## Premises and conventions

Let $\omega$ be the angular frequency and $v$ the common speed of three isotropic acoustic branches. The mean free path is $\Lambda=v\tau$, and heat capacities are taken per unit volume. The derivation rests on these premises.

1. **Debye spectrum with equipartition.** Each mode has heat capacity $k_B$. The Debye density of states of the three branches, $3\omega^2/(2\pi^2v^3)$, then gives the spectral heat capacity
$$c_\omega=\frac{3k_B\omega^2}{2\pi^2v^3}\qquad(\omega\le\omega_m).$$

2. **Power-law scattering.** For $\omega\le\omega_m$ the relaxation time varies as $\omega^{-n}$ with $n>3$, so that
$$\Lambda(\omega)=\Lambda_m\left(\frac{\omega_m}{\omega}\right)^n .$$

3. **Higher modes.** Modes above $\omega_m$ have $\Lambda\le\Lambda_m$. Together they contribute a finite bulk conductivity $k_h$, and neither premise 1 nor premise 2 is required of them.

4. **Relaxation.** Scattering drives each mode toward a local equilibrium temperature. External heat, where it is needed to hold a field steady, is fed into that local equilibrium.

Two measures of the conductivity at finite length will be compared. The first adds the bulk contributions of all modes with $\Lambda\le L$ and drops the rest. The second is the response to a sinusoidal temperature field.

## Flux carried by one group of modes

Impose a small temperature deviation $\theta e^{i\xi x}$ with $\xi>0$. Let $g\,e^{i\xi x}$ be the deviation of the spectral energy density for modes travelling at direction cosine $\mu$, normalised so that the density summed over directions is $\tfrac12\int_{-1}^{1}g\,d\mu$. The steady Boltzmann equation in the relaxation-time approximation reads
$$i\xi v\mu\,g=-\frac{g-c_\omega\theta}{\tau}
\quad\Longrightarrow\quad
g=\frac{c_\omega\theta}{1+i\xi\Lambda\mu}.$$

The spectral flux is the directional average of $v\mu g$. Multiplying numerator and denominator by $1-i\xi\Lambda\mu$ leaves a real part odd in $\mu$, which integrates to zero. What remains is
$$q_\omega=-i\xi\theta\,c_\omega v\Lambda\int_0^1\frac{\mu^2\,d\mu}{1+\xi^2\Lambda^2\mu^2}
=-i\xi\theta\,\frac{c_\omega v\Lambda}{3}\,S(\xi\Lambda),$$
$$S(y)=\frac{3}{y^2}\left(1-\frac{\arctan y}{y}\right).$$

The temperature gradient has amplitude $i\xi\theta$, so the factor multiplying $-i\xi\theta$ is the spectral conductivity. Since $S(y)\to1$ as $y\to0$, its bulk value is $c_\omega v\Lambda/3$. With premise 1 this becomes
$$\frac{c_\omega v\Lambda}{3}=\frac{k_B}{2\pi^2v^2}\,\omega^2\Lambda(\omega).$$

## Cutting off the long paths

Because $\omega^2\Lambda\propto\omega^{2-n}$, the bulk integral diverges at $\omega\to0$ for $n>3$. Retaining paths up to $L\ge\Lambda_m$ means retaining frequencies from
$$\omega_L=\omega_m\left(\frac{\Lambda_m}{L}\right)^{1/n}$$
upward. All modes above $\omega_m$ are retained as well, by premise 3. Hence
$$k_{\rm eff}(L)=k_h+\frac{k_B\Lambda_m\omega_m^n}{2\pi^2v^2}\int_{\omega_L}^{\omega_m}\omega^{2-n}\,d\omega
=k_h+\frac{k_B\Lambda_m\omega_m^n}{2\pi^2v^2}\,\frac{\omega_L^{3-n}-\omega_m^{3-n}}{n-3}.$$

Inserting $\omega_L$ gives $\omega_L^{3-n}=\omega_m^{3-n}(L/\Lambda_m)^{(n-3)/n}$. Define
$$p=1-\frac3n,\qquad k_*=\frac{k_B\,\omega_m^3\Lambda_m}{2\pi^2v^2(n-3)} .$$
The result is
$$\boxed{\,k_{\rm eff}(L)=k_h+k_*\left[\left(\frac{L}{\Lambda_m}\right)^{p}-1\right]\,}$$

As $L\to\infty$ the growing term dominates the constants, and $k_{\rm eff}\propto L^{1-3/n}$. At finite $L$ the logarithmic slope is
$$\frac{d\ln k_{\rm eff}}{d\ln L}=p\,\frac{k_*(L/\Lambda_m)^p}{k_h-k_*+k_*(L/\Lambda_m)^p}.$$
It tends to $p$ from above if $k_h<k_*$ and from below if $k_h>k_*$.

The condition $n>3$ marks the onset of power-law growth. In the limit $n\to3$ the length-dependent part becomes $k_B\omega_m^3\Lambda_m\ln(L/\Lambda_m)/(6\pi^2v^2)$, a logarithm. For $n<3$ the integral converges at $\omega\to0$ and $k_{\rm eff}$ approaches a finite bulk value.

## The equivalent Lévy exponent

The sinusoidal field replaces the sharp cutoff by the smooth factor $S(\xi\Lambda)$. For the modes below $\omega_m$, set $y=\xi\Lambda$ and $\varepsilon=\xi\Lambda_m$. Then $\omega=\omega_m(\varepsilon/y)^{1/n}$ and $|d\omega|=\omega\,dy/(ny)$, so
$$\int_0^{\omega_m}\omega^2\Lambda\,S(\xi\Lambda)\,d\omega
=\frac{\omega_m^3\Lambda_m}{n}\,\varepsilon^{-p}\int_\varepsilon^\infty y^{p-1}S(y)\,dy .$$

The integral converges at both ends when $\varepsilon\to0$: the integrand behaves as $y^{p-1}$ with $p>0$ at small $y$, and as $3y^{p-3}$ with $p<1$ at large $y$. To evaluate it from zero to infinity, use $S(y)=3\int_0^1\mu^2(1+\mu^2y^2)^{-1}d\mu$ and
$$\int_0^\infty\frac{y^{p-1}}{1+\mu^2y^2}\,dy=\frac{\pi\,\mu^{-p}}{2\sin(\pi p/2)} .$$
The remaining integral over $\mu$ is $\int_0^1\mu^{2-p}d\mu=1/(3-p)$, which gives
$$\int_0^\infty y^{p-1}S(y)\,dy=\frac{3\pi}{2(3-p)\sin(\pi p/2)} .$$

The piece from $0$ to $\varepsilon$ must be subtracted. There $S=1+O(y^2)$, so this piece equals $\varepsilon^p/p+O(\varepsilon^{p+2})$. The higher modes contribute $k_h+O(\varepsilon^2)$ for the same reason. Since $(n-3)/n=p$, the sum is
$$k(\xi)=k_h+k_*\left[C_p(\xi\Lambda_m)^{-p}-1\right]+O\!\left((\xi\Lambda_m)^2\right),\qquad
C_p=\frac{3\pi p}{2(3-p)\sin(\pi p/2)} .$$

This has the form of the sharp-cutoff result. The two agree, up to the stated remainder, when $L=C_p^{1/p}/\xi$. The smooth and the sharp cutoff therefore share the exponent $p$ and differ by a fixed factor in length.

Now let the field decay freely. Take as a further premise the quasi-static closure: the energy density is $c_v\theta$, with $c_v$ the total heat capacity, and the flux is the steady flux for the instantaneous $\theta$. Energy conservation gives
$$c_v\frac{\partial\theta}{\partial t}=-\xi^2k(\xi)\,\theta .$$
For small $|\xi|$ the leading term of $k(\xi)$ yields
$$\theta(\xi,t)=\theta(\xi,0)\,e^{-D_\alpha|\xi|^\alpha t},\qquad
D_\alpha=\frac{C_pk_*\Lambda_m^{-p}}{c_v},$$
$$\boxed{\,\alpha=2-p=1+\frac3n\,}$$

For $n>3$ one has $1<\alpha<2$, and the exponential is the characteristic function of a symmetric Lévy-stable law of index $\alpha$. Substitute $\xi=\eta\,(D_\alpha t)^{-1/\alpha}$ in the inverse Fourier transform. At fixed $\eta$, $\xi\to0$ as $t\to\infty$, so the leading term of $k(\xi)$ governs late times. The profile started by a point pulse then has a width that grows asymptotically as $t^{1/\alpha}$. As $1/\alpha>1/2$, this late-time spreading is superdiffusive. The decay rate divided by the transit rate $v|\xi|$ scales as $|\xi|^{\alpha-1}$ and vanishes for $\xi\to0$, in accord with the closure.

## Rayleigh scattering by mass disorder

For uncorrelated atomic masses, wavelengths long compared with the atomic spacing, and second order in the mass perturbation, Klemens' law gives
$$\frac1\tau=\frac{V_0\Gamma\,\omega^4}{4\pi v^3},\qquad
\Gamma=\sum_i f_i\left(1-\frac{M_i}{\bar M}\right)^2 .$$
Here $V_0$ is the volume per atom, $f_i$ the atomic fraction of species $i$, and $\bar M$ the mean mass. For Si$_{1-x}$Ge$_x$,
$$\bar M=(1-x)M_{\rm Si}+xM_{\rm Ge},\qquad
\Gamma=x(1-x)\frac{(M_{\rm Ge}-M_{\rm Si})^2}{\bar M^2}.$$

Thus $n=4$, $p=1/4$ and $\alpha=7/4$. Moreover
$$\Lambda_m=\frac{4\pi v^4}{V_0\Gamma\omega_m^4},$$
and the growing part of the conductivity becomes
$$k_*\left(\frac{L}{\Lambda_m}\right)^{1/4}
=\frac{k_Bv}{2\pi^2}\left(\frac{4\pi}{V_0\Gamma}\right)^{3/4}L^{1/4}.$$
The frequency $\omega_m$ has dropped out of this term. It enters the total through the constant $k_h-k_*$.

## Numerical illustration: a model silicon-germanium film

Consider a model alloy film with germanium fraction $x=$ 0.3 at 300 K. The atomic masses are 28.085 amu for Si and 72.63 amu for Ge. The assumed model parameters are a speed $v$ of 5000 m/s, a volume per atom $V_0$ of 0.02 nm³, an upper frequency $\omega_m$ of 1.5 × 10¹³ rad/s for the power law, and a contribution $k_h$ of 2 W/(m K) from the higher modes. Mass disorder is taken as the sole scattering below $\omega_m$, and the cutoff $L$ is set equal to the film thickness.

The mass variance is $\Gamma=$ 0.243. It gives a path $\Lambda_m$ of 32.0 nm and a scale $k_*$ of 3.02 W/(m K). Equipartition can be checked with the heat capacity of a harmonic mode, $k_B(u/\sinh u)^2$ with $u=\hbar\omega/(2k_BT)$. At $\omega_m$ it is 0.988 $k_B$, and it rises toward $k_B$ as the frequency falls.

| Thickness $L$ (nm) | $\omega_L$ (rad/s) | $k_{\rm eff}$ (W/(m K)) | $d\ln k_{\rm eff}/d\ln L$ |
|---:|---:|---:|---:|
| 100 | 1.13 × 10¹³ | 3.00 | 0.335 |
| 1000 | 6.34 × 10¹² | 6.12 | 0.292 |
| 10000 | 3.57 × 10¹² | 11.7 | 0.272 |

Since $k_h<k_*$ in this model, the slope lies above $1/4$ and falls toward it with increasing thickness. From the second to the third thickness the model conductivity grows by a factor of 1.91, whereas the pure law $L^{1/4}$ gives 1.78. The difference comes from the constant $k_h-k_*$ derived above.

The plot below shows $k_{\rm eff}(L)$ for the model film with $k_h=$ 2 W/(m K) and, for comparison, with $k_h=$ 6 W/(m K), next to the growing term alone; the germanium fraction $x=$ 0.3 and the values of $v$, $V_0$ and $\omega_m$ given above are held fixed. On the logarithmic axes the growing term is a straight line of slope $1/4$. The curve with $k_h<k_*$ approaches it from below with a steeper slope, the one with $k_h>k_*$ from above with a gentler slope.

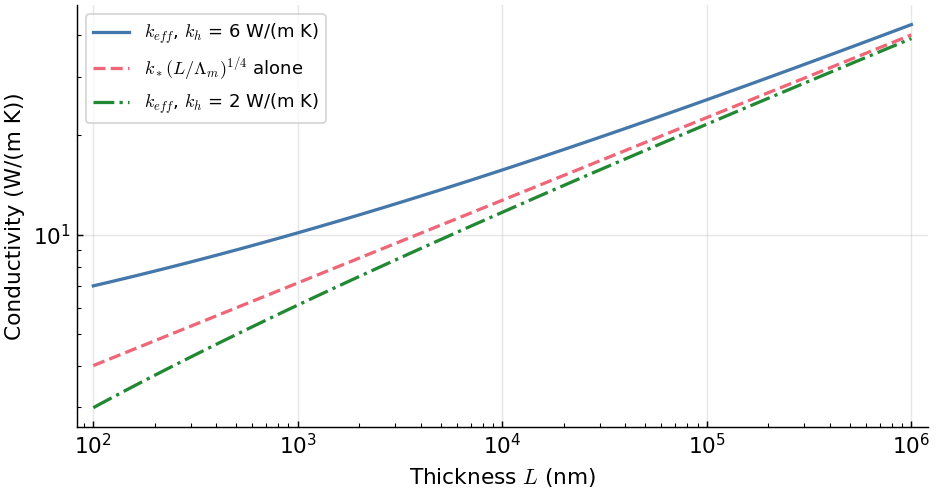

